# The power law between electron and hole triggering probabilities

An electron injected at the p-side edge of the multiplication layer of a single-photon avalanche diode starts a self-sustaining avalanche with probability $P_e$. A hole injected at the n-side edge does so with probability $P_h$. If the ionisation coefficients of holes and electrons have the same ratio $k=\beta/\alpha$ throughout the layer, then, under the premises of comment 1 and for any field profile,

$$1-P_h=(1-P_e)^k. \tag{1}$$

### 1. On the geometry and the premises

The layer occupies $0\le x\le W$, with the p side at $x=0$ and the n side at $x=W$. Under reverse bias, electrons drift towards larger $x$ and leave at $W$, while holes drift towards smaller $x$ and leave at $0$. The coefficients $\alpha(x)$ and $\beta(x)$ are the mean numbers of ionisations that one electron or one hole causes per unit length of drift. Both are positive, whichever way the carrier moves, and both are taken to be continuous on the closed interval. The field enters through these two functions.

- **(a) Drift.** A carrier travels along $x$ to its exit edge without recombining or being trapped. Once it has left, it causes no further events.
- **(b) Local ionisation.** In a step $dx$ an electron ionises with probability $\alpha\,dx$ and a hole with probability $\beta\,dx$, independently of their earlier history. The model thus has no dead space.
- **(c) Pair creation.** Each ionisation creates one electron and one hole at the place of the event, and the parent carrier continues on its way.
- **(d) Independence.** The field is fixed in time, and the carriers do not influence one another, either through space charge or through the external circuit.
- **(e) Constant ratio.** $\beta(x)=k\,\alpha(x)$, with one constant $k>0$ for the whole layer.

Comments 2 to 4 use premises (a) to (d). Premise (e) first enters in comment 5.

### 2. On the meaning of "trigger"

Call the pairs made by the injected carrier itself generation 1, the pairs made by the carriers of generation 1 generation 2, and so on. Together they form the family of the injected carrier. The carrier *triggers* if its family is infinite, and *fails* otherwise.

Each carrier crosses a finite length with a bounded coefficient, so with probability one it ionises a finite number of times, and each generation is finite. An infinite family is therefore the same event as a family in which no generation is empty.

Let $p_e(x)$ and $p_h(x)$ be the triggering probabilities of an electron and of a hole that start at $x$, and let $q_e=1-p_e$ and $q_h=1-p_h$ be the failure probabilities. A pair created at $x$ fails if both of its members fail. By (d) the two families are independent, so the failure probability $q$ and the triggering probability $p$ of the pair are

$$q=q_e\,q_h,\qquad p=1-q=p_e+p_h-p_e\,p_h. \tag{2}$$

The subtracted product removes the double counting of the case in which both members trigger.

### 3. On the origin of the exponential

Follow one electron from $x$ to $W$. By (b) its ionisations form a Poisson process along the path. Their number $n$ has the Poisson distribution with mean

$$m=\int_x^W\alpha(x')\,dx',$$

and, for given $n$, their positions are independent, each with probability density $\alpha(x')/m$. A pair created at $x'$ fails with probability $q(x')$. Averaged over its position, one such pair therefore fails with probability

$$\bar q=\frac1m\int_x^W\alpha(x')\,q(x')\,dx'.$$

The electron fails if all $n$ of its pairs fail. It needs no factor of its own, because everything that it does on the rest of its path is already counted in $n$. Summing over $n$ gives

$$q_e(x)=\sum_{n=0}^\infty e^{-m}\frac{m^n}{n!}\,\bar q^{\,n}=e^{-m(1-\bar q)}.$$

The exponent contains $m(1-\bar q)=\int_x^W\alpha\,(1-q)\,dx'$, and $1-q=p$. A hole that starts at $x$ covers the interval from $0$ to $x$ with coefficient $\beta$, and the same argument applies to it. Hence

$$q_e(x)=\exp\left(-\int_x^W\alpha\,p\,dx'\right),\qquad q_h(x)=\exp\left(-\int_0^x\beta\,p\,dx'\right). \tag{3}$$

Since $p\le1$, both exponents are finite. Both failure probabilities are thus strictly positive, and their logarithms exist.

### 4. On the signs, the boundary values and the favourable edges

The integrals in (3) are continuous in $x$, so $q_e$, $q_h$ and $p$ are continuous, and (3) can be differentiated. With a prime on a function for $d/dx$, the results are $q_e'=\alpha p\,q_e$ and $q_h'=-\beta p\,q_h$, or

$$\frac{dp_e}{dx}=-\alpha\,(1-p_e)\,p,\qquad \frac{dp_h}{dx}=+\beta\,(1-p_h)\,p. \tag{4}$$

The signs differ because $x$ is the lower limit of one integral and the upper limit of the other. Each integral vanishes when the carrier starts at its own exit, which gives one boundary condition at each end:

$$p_e(W)=0,\qquad p_h(0)=0. \tag{5}$$

A balance over a thin slice confirms the first sign. An electron crosses $dx$ without ionising with probability $1-\alpha\,dx$. Otherwise it emerges as two electrons and one hole, all of which must fail. To first order in $dx$,

$$q_e(x)=(1-\alpha\,dx)\,q_e(x+dx)+\alpha\,dx\;q_e^2\,q_h,$$

which rearranges to $q_e'=\alpha\,q_e(1-q_eq_h)=\alpha p\,q_e$.

By (4), $p_e$ cannot increase with $x$ and $p_h$ cannot decrease. Each carrier therefore has its greatest triggering probability at the edge from which it crosses the whole layer, and this is its *favourable edge*. The probabilities in (1) are defined as $P_e=p_e(0)$ and $P_h=p_h(W)$. At either edge one member of a pair leaves at once, so (2) and (5) give

$$p(0)=P_e,\qquad p(W)=P_h. \tag{6}$$

### 5. On the step that gives the power law

Put $x=0$ in the first of equations (3) and $x=W$ in the second. Both integrals now extend over the whole layer:

$$-\ln(1-P_e)=\int_0^W\alpha\,p\,dx\equiv s,\qquad -\ln(1-P_h)=\int_0^W\beta\,p\,dx. \tag{7}$$

The same function $p(x)$ stands in both, because by (b) and (c) the fate of a pair depends on where it was created and not on which carrier created it. By (e) the second integrand is $k$ times the first at every point, so the second integral equals $ks$. Thus

$$1-P_e=e^{-s},\qquad 1-P_h=e^{-ks}=(1-P_e)^k,$$

which is (1). The function $p(x)$ did not have to be found, and nothing was required of the shape of $\alpha(x)$ beyond positivity and continuity. This is why the law holds for any field profile.

The number $s$ has a direct meaning. Call an ionisation *fertile* if the pair that it creates triggers. Each event is fertile independently of the others, so by the thinning theorem for Poisson processes the fertile events of one carrier again form a Poisson process, with density $\alpha p$ for an electron and $\beta p$ for a hole. An electron that crosses the whole layer makes on average $s$ fertile ionisations, and a hole makes $ks$. A carrier fails if its count is zero, and (1) compares the two probabilities of a zero count.

### 6. On carriers that start inside the layer

Equation (1) links carriers that start at opposite edges. For carriers that start at the same point, take $k$ times the logarithm of the first of equations (3) and add the logarithm of the second. The two intervals join to cover the layer, and the sum is $-ks$. Therefore

$$\bigl[1-p_e(x)\bigr]^k\,\bigl[1-p_h(x)\bigr]=e^{-ks}\quad\text{for }0\le x\le W. \tag{8}$$

The left side is a first integral of (4). By (5) it reduces to $(1-P_e)^k$ at $x=0$ and to $1-P_h$ at $x=W$, so (1) states that this conserved quantity has the same value at both ends.

### 7. On the size of the hole's disadvantage

Take $0<k<1$ and $0<P_e<1$, and write (1) as $P_h=f(P_e)$ with $f(P)=1-(1-P)^k$. The derivatives are $f'=k(1-P)^{k-1}$ and $f''=k(1-k)(1-P)^{k-2}>0$. The function is strictly convex, with $f(0)=0$, $f'(0)=k$ and $f(1)=1$. The ratio $f(P)/P$ is the slope of a chord from the origin, so it rises steadily from $k$ to $1$:

$$kP_e<P_h<P_e. \tag{9}$$

The proportionality $P_h=kP_e$ is the first term of the binomial expansion

$$P_h=kP_e+\tfrac12k(1-k)P_e^2+O(P_e^3).$$

For $k=1$ the two probabilities are equal. For $k>1$, equation (1) reads $1-P_e=(1-P_h)^{1/k}$, and the same conclusions hold with the carriers exchanged and $k$ replaced by $1/k$.

### 8. On the role of the constant ratio

Equations (7) do not use (e). Let the local ratio $\kappa(x)=\beta/\alpha$ vary, and suppose $s>0$. Dividing the second of equations (7) by the first gives

$$1-P_h=(1-P_e)^{k_{\rm eff}},\qquad k_{\rm eff}=\frac{\int_0^W\kappa\,\alpha\,p\,dx}{\int_0^W\alpha\,p\,dx}. \tag{10}$$

The exponent is a mean of $\kappa$ with the non-negative weight $\alpha p$, so it lies between the least and greatest values of $\kappa$ in the layer. The weight contains the solution $p(x)$, and premise (e) removes this dependence. If the coefficients are functions of the local field alone and the field is uniform, then $\kappa$ is constant in $x$, and (1) holds at each bias with the ratio that belongs to that field. Premise (e) is in force again from here on.

### 9. On finding the probabilities themselves

Equation (1) is one relation between two unknowns. To obtain a second, define

$$u(x)=\int_0^x\alpha\,dx',\qquad A=u(W),$$

so that $A$ is the mean number of ionisations made by one electron in a full crossing. Let $z=-\ln q$. By (2), (3) and (e),

$$z(x)=\int_x^W\alpha\,p\,dx'+k\int_0^x\alpha\,p\,dx', \tag{11}$$

with $z(0)=s$, $z(W)=ks$ and $z'=-(1-k)\,\alpha\,p$.

The equation becomes linear in the odds that a pair triggers, $w=p/(1-p)=e^z-1$. Indeed $w'=e^z z'$ and $e^zp=w$, so $w'=-(1-k)\,\alpha\,w$. With $w(0)=e^s-1$ the solution is

$$w(x)=(e^s-1)\,e^{-(1-k)u(x)},\qquad p=\frac{w}{1+w}. \tag{12}$$

At $x=W$ the odds must equal $e^{ks}-1$. This condition is met by $s=0$ for every $A$. For $s>0$ and $k\ne1$ it can be solved for $A$:

$$A=\mathcal A(s)\equiv\frac{1}{1-k}\,\ln\frac{e^s-1}{e^{ks}-1}. \tag{13}$$

For $k=1$, equation (11) makes $z$ constant and $p=1-e^{-s}$. The definition of $s$ then gives $\mathcal A(s)=s/(1-e^{-s})$, which is also the limit of (13) as $k\to1$.

The separate probabilities inside the layer follow from two linear equations for the logarithms: $-\ln q_e-\ln q_h=z$ from (2), and $-k\ln q_e-\ln q_h=ks$ from (8). For $k\ne1$, with $z=\ln(1+w)$,

$$p_e=1-\exp\left(-\frac{z-ks}{1-k}\right),\qquad p_h=1-\exp\left(-\frac{k\,(s-z)}{1-k}\right). \tag{14}$$

### 10. On the threshold

Differentiating (13) gives

$$\frac{d\mathcal A}{ds}=\frac{g(s)-g(ks)}{(1-k)\,s},\qquad g(y)=\frac{y}{1-e^{-y}}.$$

The derivative of $g$ is $[1-(1+y)e^{-y}]/(1-e^{-y})^2$, which is positive for $y>0$ because $e^y>1+y$. The difference $g(s)-g(ks)$ therefore has the sign of $1-k$, and $\mathcal A$ increases strictly with $s$. For $k=1$ the same holds, since then $\mathcal A=g$.

For large $s$ the logarithm in (13) approaches $(1-k)s$, so $\mathcal A$ grows without bound. For small $s$ the expansion $\ln[(e^y-1)/y]=y/2+O(y^2)$, applied with $y=s$ and $y=ks$, gives

$$\mathcal A(s)=A_c+\frac s2+O(s^2),\qquad A_c=\frac{\ln(1/k)}{1-k}, \tag{15}$$

with $A_c=1$ for $k=1$. Equation (13) thus has no positive root for $A\le A_c$ and one positive root for $A>A_c$. To first order in $A-A_c$ this root gives $P_e=2(A-A_c)$ and $P_h=2k(A-A_c)$. The two carriers share one threshold and leave it with slopes in the ratio $k$.

The same threshold follows from the mean gain. Let $M(x)$ be the mean number of pairs in the family of a pair created at $x$, that pair included. Where it is finite, adding the contributions of generation 1 gives

$$M(x)=1+\int_x^W\alpha M\,dx'+k\int_0^x\alpha M\,dx'.$$

Differentiation yields $M(x)=M(0)\,e^{-(1-k)u(x)}$. Substituting this at $x=0$, for $k\ne1$, gives

$$M(0)=\frac{1-k}{e^{-(1-k)A}-k},$$

which diverges as $A$ rises to $A_c$. The condition $A=A_c$ is therefore the breakdown condition of the layer.

### 11. On choosing between the two solutions

Equations (2) and (3) combine into $p=T[p]$, where

$$T[\phi](x)=1-\exp\left(-\int_x^W\alpha\,\phi\,dx'-\int_0^x\beta\,\phi\,dx'\right). \tag{16}$$

The function $p=0$ solves this equation at any bias, and it satisfies (1) in the form $1=1$. Any other continuous solution with values between $0$ and $1$ has $s>0$, and must have the form (12) with $s$ the root of (13). For $A\le A_c$ there is no such root, so $P_e=P_h=0$.

For $A>A_c$ the function (12) does solve (16). By construction it obeys $z'=-(1-k)\alpha p$, with $z(0)=s$ and $z(W)=ks$. For $k\ne1$, integration over the layer gives $\int_0^W\alpha p\,dx=s$. Integration from $0$ to $x$ then gives $z=s-(1-k)\int_0^x\alpha p\,dx'$, which is (11) and hence (16). For $k=1$ the constant $p=1-e^{-s}$ satisfies (16) by direct substitution.

The definition of triggering decides between the two solutions. Let $r_n(x)$ be the probability that generation $n$ of a pair created at $x$ is not empty. The pair itself counts as generation 0, so $r_0=1$. Generation $n+1$ is empty if each pair of generation 1 has an empty generation $n$ of its own, and the Poisson sum of comment 3 gives $r_{n+1}=T[r_n]$. By comment 2, the sequence $r_n$ decreases to the triggering probability $p$.

The map $T$ preserves order: a larger $\phi$ gives a larger $T[\phi]$. Any solution $\phi$ of (16) satisfies $\phi\le r_0$, and $\phi\le r_n$ implies $\phi=T[\phi]\le T[r_n]=r_{n+1}$. By induction $\phi\le p$. The triggering probability is thus the *largest* solution, and above threshold it is the non-zero one.

It follows that $P_e$ and $P_h$ are fixed by the two numbers $k$ and $A$. Two layers with the same $k$ and $A$ have the same pair of edge probabilities, whatever their widths and field profiles.

### 12. On the case $k=1/2$

Here $e^s-1=(e^{s/2}-1)(e^{s/2}+1)$, and (13) reduces to $e^{A/2}=e^{s/2}+1$. The threshold is $A_c=2\ln2$, and above it

$$P_h=1-\frac{1}{e^{A/2}-1},\qquad P_e=1-\frac{1}{(e^{A/2}-1)^2}. \tag{17}$$

Equation (1) becomes $1-P_e=(1-P_h)^2$. One electron injected at the p side triggers with the same probability as two independent holes injected at the n side.

### 13. A thin silicon junction in numbers

Take a model junction that obeys premises (a) to (e), with $k$ = 0.5. Its multiplication layer is fully depleted p-type silicon, with an assumed width $W$ = 200 nm and an assumed uniform acceptor density $N$ = 10¹⁷ cm⁻³. The relative permittivity is $\varepsilon_r$ = 11.7 (compiled value, Ioffe Institute). The electron coefficient is assumed to depend on the field magnitude $E$ as

$$\alpha=\alpha_0\,e^{-b/E},$$

with assumed parameters $\alpha_0$ = 10⁶ cm⁻¹ and $b$ = 1.5 × 10⁶ V/cm. The results below belong to this model.

Let the potential drop across the layer, built-in part included, be $V$ = 13 V. With $e_0$ the elementary charge, Gauss's law gives

$$E(x)=\frac VW+G\left(x-\frac W2\right),\qquad G=\frac{e_0N}{\varepsilon_r\varepsilon_0}.$$

The field rises from 495 kV/cm at the p side to 805 kV/cm at the n side. Changing the variable of integration from $x$ to $E$ gives

$$u(x)=\frac{\alpha_0}{G}\bigl[\Phi(E(x))-\Phi(E(0))\bigr],\qquad \Phi(E)=E\,e^{-b/E}+b\,\mathrm{Ei}(-b/E).$$

Here $\mathrm{Ei}(t)$ is the exponential integral, whose derivative is $e^t/t$, so that $d\Phi/dE=e^{-b/E}$.

The full crossing has $A$ = 2.004. This exceeds the threshold $A_c$ = 1.386, which the layer reaches at a potential drop of 11.1 V, so the excess voltage is 1.86 V. Equations (17) give

$P_e$ = 0.663 and $P_h$ = 0.420.

The ratio $P_h/P_e$ is 0.633, between $k$ and $1$ as (9) requires. The first-order term $kP_e$ = 0.332 falls short of $P_h$. Equations (12) and (14) give the values inside the layer:

| $x/W$ | $u$ | $p_e$ | $p_h$ | $p$ |
|---|---|---|---|---|
| 0 | 0 | 0.663 | 0 | 0.663 |
| 1/4 | 0.302 | 0.591 | 0.093 | 0.629 |
| 1/2 | 0.732 | 0.470 | 0.203 | 0.578 |
| 3/4 | 1.299 | 0.279 | 0.317 | 0.507 |
| 1 | 2.004 | 0 | 0.420 | 0.420 |

A uniform field $b/\ln(\alpha_0W/A)$ = 652 kV/cm over the same width has the same $A$, and hence the same $P_e$ and $P_h$. Its pair probability at mid-layer is 0.544, lower than the 0.578 of the sloping field: the profile changes the interior values while the edge values stay fixed.

Numerical integration across the sloping field gives $\int_0^W\alpha p\,dx$ = 1.089 fertile ionisations for the injected electron and $\int_0^W\beta p\,dx$ = 0.545 for the injected hole. By (7) the failure probabilities are then $1-P_e$ = 0.337 and $1-P_h$ = 0.580, in agreement with (17). The second is the square root of the first, as the power law (1) states for $k=1/2$.

The potential drop $V$ is varied in the figure, which shows $P_e$, $P_h$ and the first-order term $kP_e$ for the same junction, with $k$ = 0.5, $W$ = 200 nm and $N$ = 10¹⁷ cm⁻³ held fixed. Both probabilities vanish up to the common threshold at 11.1 V and leave it with slopes in the ratio $k$. The hole probability follows $kP_e$ only close to the threshold and then rises towards $P_e$, staying between the two bounds of (9).

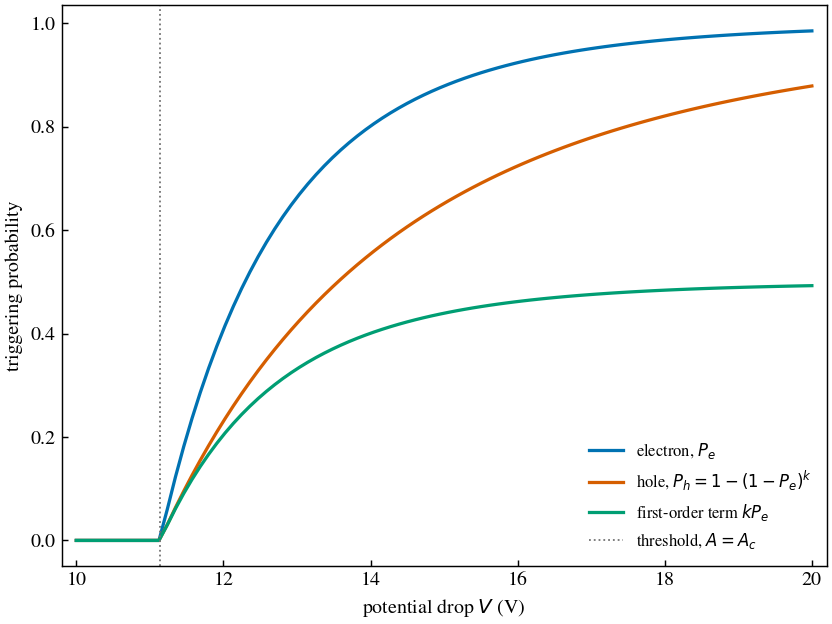

